\section{Largest acceleration of a solder ball held by flux}

A solid solder ball rests on a flat pad, and a small amount of liquid flux fills the gap around the point of contact. When the pad accelerates away from the ball relative to free fall, the flux must pull the ball along. The derivation below finds the capillary force at contact, then shows that this force falls as a gap opens, and finally obtains the acceleration at which contact is lost.

\subsection{Premises and conventions}

\begin{enumerate}
\item The ball is a rigid homogeneous sphere of radius $R$, density $\rho$ and mass $m$. The pad is rigid, flat and wider than the wetted region. Ball and pad touch at one point, and apart from the flux the pad can push on the ball but cannot pull on it.
\item The flux forms one continuous, axisymmetric bridge around the point of contact. Its surface tension is $\gamma$. It meets the ball and the pad at the same contact angle $\theta$, measured through the liquid, with $0<\theta<\pi/2$. The contact lines are free to move.
\item The flux is in capillary equilibrium at each instant. Viscous stresses are left out, and the pressure inside the bridge is taken as uniform. The condition for uniform pressure is derived below.
\item The bridge is thin. Its edge on the ball lies at a small polar angle $\varphi$, the filling angle, measured at the centre of the ball from the line to the pad. The pressure in the flux is below the ambient pressure.
\item The acceleration of the pad is normal to its surface, the ball does not rotate, and forces from the surrounding gas, other than its uniform pressure, are left out.
\end{enumerate}

Let $z$ be the height above the pad, $r$ the distance from the axis, and $\mathbf n$ the unit normal pointing from the pad to the ball. The capillary force $F$ is counted positive when it pulls the ball toward the pad. The underpressure of the flux is
\begin{equation}
\Delta p = p_{\text{ambient}}-p_{\text{flux}} .
\end{equation}

\subsection{Force balance on the wetted ball}

The edge of the bridge on the ball has radius $b$ and height $h$. With the ball touching the pad,
\begin{equation}
b=R\sin\varphi, \qquad h=R(1-\cos\varphi), \qquad \frac{h}{b}=\tan\frac{\varphi}{2}.
\label{eq:geometry}
\end{equation}

Two contributions make up $F$. A uniform ambient pressure over the whole closed surface of the ball gives no net force. What remains is the underpressure on the wetted cap, whose projection on the pad has area $\pi b^2$. This part pulls the ball down with force $\pi b^2\Delta p$.

The second part is the pull of the liquid surface along the contact line of length $2\pi b$. At that line the ball's surface is inclined by $\varphi$ to the horizontal, and the liquid surface is turned from it by $\theta$. The liquid surface therefore makes the angle $\theta+\varphi$ with the horizontal, and its pull has the downward component $\gamma\sin(\theta+\varphi)$ per unit length. Together,
\begin{equation}
F=\pi b^2\,\Delta p+2\pi b\,\gamma\sin(\theta+\varphi).
\label{eq:balance}
\end{equation}

\subsection{Underpressure from the shape of the meniscus}

Describe the free surface by $r(z)$ for $0\le z\le h$, and let a prime denote $d/dz$. The Young--Laplace equation for an axisymmetric surface with liquid on the inner side is
\begin{equation}
\frac{\Delta p}{\gamma}
=\frac{r''}{(1+r'^2)^{3/2}}-\frac{1}{r\sqrt{1+r'^2}} .
\label{eq:YL}
\end{equation}
As a check of the signs, a straight cylinder has $r''=0$ and gives $\Delta p=-\gamma/r$, so the pressure inside a liquid cylinder exceeds the ambient pressure by $\gamma/r$.

The first term on the right is a total derivative:
\begin{equation}
\frac{d}{dz}\,\frac{r'}{\sqrt{1+r'^2}}=\frac{r''}{(1+r'^2)^{3/2}} .
\end{equation}
Its values at the two ends follow from the contact angles. At the pad the surface leans inward as $z$ increases, with slope $r'=-\cot\theta$. At the ball the slope is $r'=\cot(\theta+\varphi)$. Hence
\begin{equation}
\left.\frac{r'}{\sqrt{1+r'^2}}\right|_{z=0}=-\cos\theta,
\qquad
\left.\frac{r'}{\sqrt{1+r'^2}}\right|_{z=h}=\cos(\theta+\varphi).
\end{equation}
Because $\Delta p$ is uniform, integration of \eqref{eq:YL} from $0$ to $h$ gives
\begin{equation}
\frac{h\,\Delta p}{\gamma}=\cos\theta+\cos(\theta+\varphi)-\varepsilon,
\qquad
\varepsilon=\int_0^h\frac{dz}{r\sqrt{1+r'^2}} .
\label{eq:dp}
\end{equation}

The quantity $\varepsilon$ comes from the curvature around the axis. It is positive, and it can be bounded without solving for the shape. Since $\Delta p>0$, equation \eqref{eq:YL} gives $r''>0$, so $r(z)$ is convex and lies above its tangent at $z=h$. For $\theta+\varphi<\pi/2$ this means
\begin{equation}
r(z)\ge b-(h-z)\cot(\theta+\varphi)\ge b-h\cot(\theta+\varphi).
\end{equation}
The lower bound is positive, because $h/b=\tan(\varphi/2)$ and $\varphi/2<\theta+\varphi$. The integrand in $\varepsilon$ is at most $1/r$, and therefore
\begin{equation}
0<\varepsilon\le
\varepsilon_{\max}=\frac{\tan(\varphi/2)}{1-\tan(\varphi/2)\cot(\theta+\varphi)} .
\label{eq:epsbound}
\end{equation}
At fixed $\theta$ the bound tends to zero with $\varphi$. The right-hand side of \eqref{eq:dp} then tends to $2\cos\theta>0$, which agrees with the premise that the flux is under reduced pressure.

\subsection{The force at contact}

Insert \eqref{eq:dp} into \eqref{eq:balance}. The geometry \eqref{eq:geometry} supplies the factor
\begin{equation}
\frac{b^2}{2h}=\frac{R\sin^2\varphi}{2(1-\cos\varphi)}
=\frac{R(1+\cos\varphi)}{2},
\end{equation}
where $\sin^2\varphi=(1-\cos\varphi)(1+\cos\varphi)$ was used. The result is
\begin{equation}
F=2\pi R\gamma\left\{\frac{1+\cos\varphi}{2}
\bigl[\cos\theta+\cos(\theta+\varphi)-\varepsilon\bigr]
+\sin\varphi\,\sin(\theta+\varphi)\right\}.
\label{eq:finite}
\end{equation}
As $\varphi\to0$, the first factor tends to one, the square bracket tends to $2\cos\theta$, and the last term vanishes. The thin-bridge force at contact is thus
\begin{equation}
F_0=4\pi R\gamma\cos\theta .
\label{eq:F0}
\end{equation}

The amount of flux has dropped out. A smaller bridge has a smaller wetted area, proportional to $b^2$, but its edge height is $h\simeq b^2/(2R)$, so its underpressure rises as $1/b^2$. The product of area and underpressure keeps its value.

\subsection{The force when a gap opens}

To decide whether the ball leaves after contact is lost, the force is needed at a separation $D>0$ between the pad and the lowest point of the ball. The volume $V$ of flux is held fixed. Leading order in $b/R$ and $h/b$ is used throughout this subsection.

Near the axis the gap has height $D+r^2/(2R)$, so the edge height is now
\begin{equation}
h=D+\frac{b^2}{2R}.
\end{equation}
The integration that led to \eqref{eq:dp} applies unchanged, and in this limit $\Delta p=2\gamma\cos\theta/h$. The line term in \eqref{eq:balance} is smaller than the pressure term by the factor $(h/b)\tan\theta$ and drops out. Therefore
\begin{equation}
F(D)=\frac{2\pi\gamma\cos\theta\; b^2}{D+b^2/(2R)} .
\label{eq:FDb}
\end{equation}

The radius $b$ follows from the volume. The two tangent bounds for the convex meniscus place it within a distance $h\cot\theta$ of $r=b$, so its curved shape changes the volume in relative order $h/b$. To leading order,
\begin{equation}
V=\int_0^b 2\pi r\left(D+\frac{r^2}{2R}\right)dr
=\pi b^2D+\frac{\pi b^4}{4R}.
\end{equation}
This is a quadratic equation for $b^2$, with the positive solution
\begin{equation}
b^2=2R\left(\sqrt{D^2+\ell^2}-D\right),
\qquad \ell^2=\frac{V}{\pi R}.
\label{eq:b2}
\end{equation}
The length $\ell$ is the edge height at $D=0$. Substitution in \eqref{eq:FDb}, whose denominator becomes $\sqrt{D^2+\ell^2}$, gives
\begin{equation}
F(D)=F_0\left(1-\frac{D}{\sqrt{D^2+\ell^2}}\right),
\qquad
\frac{dF}{dD}=-\frac{F_0\,\ell^2}{(D^2+\ell^2)^{3/2}}<0 .
\label{eq:FD}
\end{equation}
The holding force is greatest at contact and decreases as the gap opens.

An energy argument confirms this expression independently. By Young's equation, replacing a dry solid surface by a wetted one changes the surface energy by $-\gamma\cos\theta$ per unit area. Ball and pad each have a wetted area $\pi b^2$ to leading order, while the area of the meniscus is of order $bh$ and drops out. The energy is therefore
\begin{equation}
U(D)=-2\pi\gamma\cos\theta\;b^2(D).
\end{equation}
The attractive force is $F=dU/dD$ at fixed volume. Differentiating \eqref{eq:b2} returns \eqref{eq:FD}, including the value $F_0$ at $D=0$.

\subsection{Condition for detachment}

Let $\mathbf A$ be the acceleration of the pad in an inertial frame and $\mathbf g$ the acceleration of free fall. While the ball stays on the pad it shares the acceleration $\mathbf A$. With $N\ge0$ the push of the pad, Newton's second law along $\mathbf n$ reads
\begin{equation}
m\,\mathbf n\cdot\mathbf A=m\,\mathbf n\cdot\mathbf g+N-F_0 .
\end{equation}
Define
\begin{equation}
a=\mathbf n\cdot(\mathbf g-\mathbf A).
\label{eq:adef}
\end{equation}
This is the outward acceleration, relative to the pad, that a freely falling ball would have. Equivalently, it is the acceleration of the pad away from the ball, measured relative to free fall. The push of the pad is then
\begin{equation}
N=F_0-ma .
\end{equation}
Contact requires $N\ge0$, hence $a\le F_0/m$. With $m=\tfrac43\pi R^3\rho$, the largest acceleration the flux can transmit is
\begin{equation}
\boxed{\,a_{\max}=\frac{F_0}{m}
=\frac{4\pi R\gamma\cos\theta}{\tfrac43\pi R^3\rho}
=\frac{3\gamma\cos\theta}{\rho R^2}\,}
\label{eq:amax}
\end{equation}

Suppose now that $a$ is constant and larger than $a_{\max}$, with the ball initially at rest relative to the pad. The pad no longer pushes, and the separation obeys
\begin{equation}
\ddot D=a-\frac{F(D)}{m}
=a-a_{\max}\left(1-\frac{D}{\sqrt{D^2+\ell^2}}\right).
\end{equation}
At $D=0$ the right-hand side is $a-a_{\max}>0$, and it increases with $D$. The gap therefore opens at a growing rate for as long as the thin-bridge premises hold. The flux does not pull the ball back to the pad within this range.

The orientation of the pad enters through \eqref{eq:adef}. Let $g=|\mathbf g|$. For a pad facing up, $\mathbf n\cdot\mathbf g=-g$, and the ball detaches when the downward acceleration of the pad exceeds $a_{\max}+g$. For a pad facing down, $\mathbf n\cdot\mathbf g=g$, and the ball detaches when the upward acceleration of the pad exceeds $a_{\max}-g$.

\subsection{Uniform pressure in the flux}

In the frame of the pad the flux, of density $\rho_f$, feels the same body acceleration $a$ as the ball. This produces a pressure difference $\rho_f a h$ over the height of the bridge. At the threshold its ratio to the capillary underpressure $2\gamma\cos\theta/h$ is
\begin{equation}
\frac{\rho_f a_{\max}h^2}{2\gamma\cos\theta}
=\frac32\,\frac{\rho_f}{\rho}\left(\frac hR\right)^2 .
\label{eq:inertia}
\end{equation}
For a fixed density ratio it vanishes as $h/R\to0$. The premise of uniform pressure is therefore consistent with the thin-bridge limit.

\subsection{Numerical illustration}

Consider a model of a high-lead ball of diameter 60 $\mu$m on a pad of a ceramic substrate. The pad faces up, the ambient pressure is 100 kPa, and $g$ is 9.81 m/s$^2$. The assumed parameters are a ball density of 11000 kg/m$^3$, a flux surface tension of 0.03 N/m, a contact angle of 30 degrees on both surfaces, a flux density of 1000 kg/m$^3$, and a filling angle of 0.2 rad.

The radius is 30 $\mu$m and the mass is 1.24 × 10⁻⁹ kg. Equation \eqref{eq:F0} gives a holding force of 9.79 × 10⁻⁶ N, and \eqref{eq:amax} gives
\begin{equation}
a_{\max}=\text{7873 m/s}^2 ,
\end{equation}
which is 803 times $g$. The ball detaches when the downward acceleration of the pad exceeds 7883 m/s$^2$.

The finite filling angle can be taken into account with \eqref{eq:finite} and \eqref{eq:epsbound}. Setting $\varepsilon$ to its two bounds confines the ratio $F/F_0$ to the interval from 0.935 to 0.999. The corresponding threshold for $a$ lies between 7360 and 7870 m/s$^2$.

By \eqref{eq:dp} with $\varepsilon>0$, the underpressure is less than 81.0 kPa. This is below the ambient pressure, so the absolute pressure in the flux remains positive. The ratio \eqref{eq:inertia} is 5.42 × 10⁻⁵, which supports the use of a uniform pressure in this model. All these accelerations belong to the model with its assumed density, surface tension and angles.

The holding force $F(D)$ from \eqref{eq:FD} is plotted against the gap $D$ for three fixed flux volumes, set by filling angles at contact of 0.1, 0.2 and 0.3 rad, with the ball diameter of 60 $\mu$m, the surface tension of 0.03 N/m and the contact angle of 30 degrees held fixed. All three curves start from the same force $F_0$ at contact and fall as the gap opens, most steeply for the smallest amount of flux.

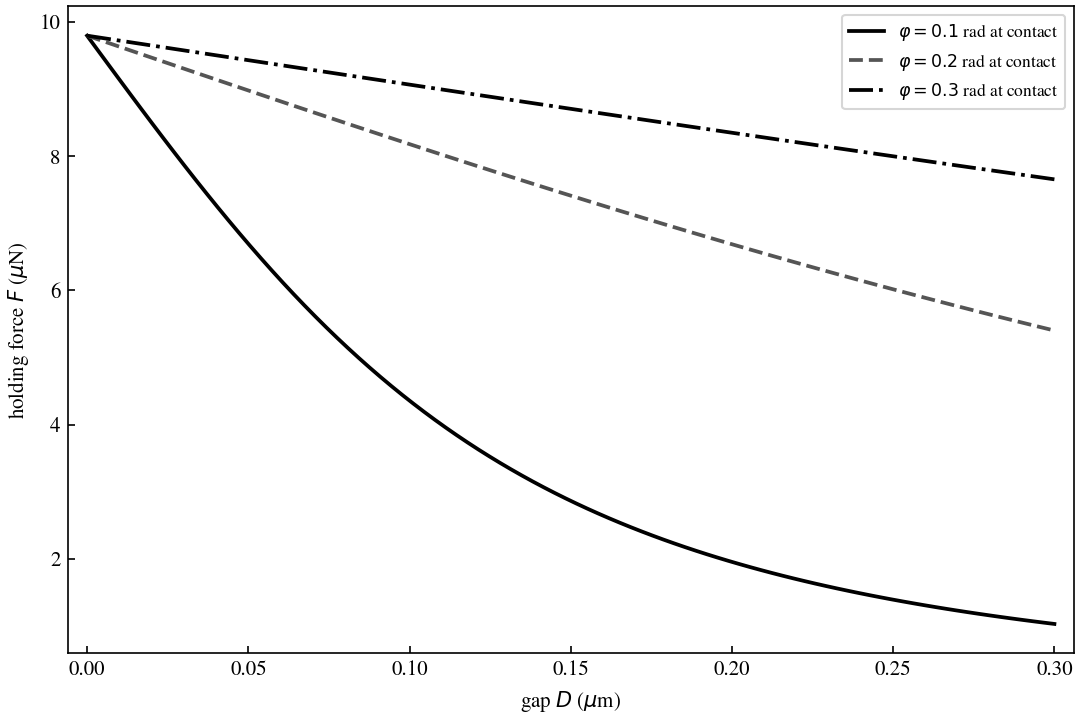

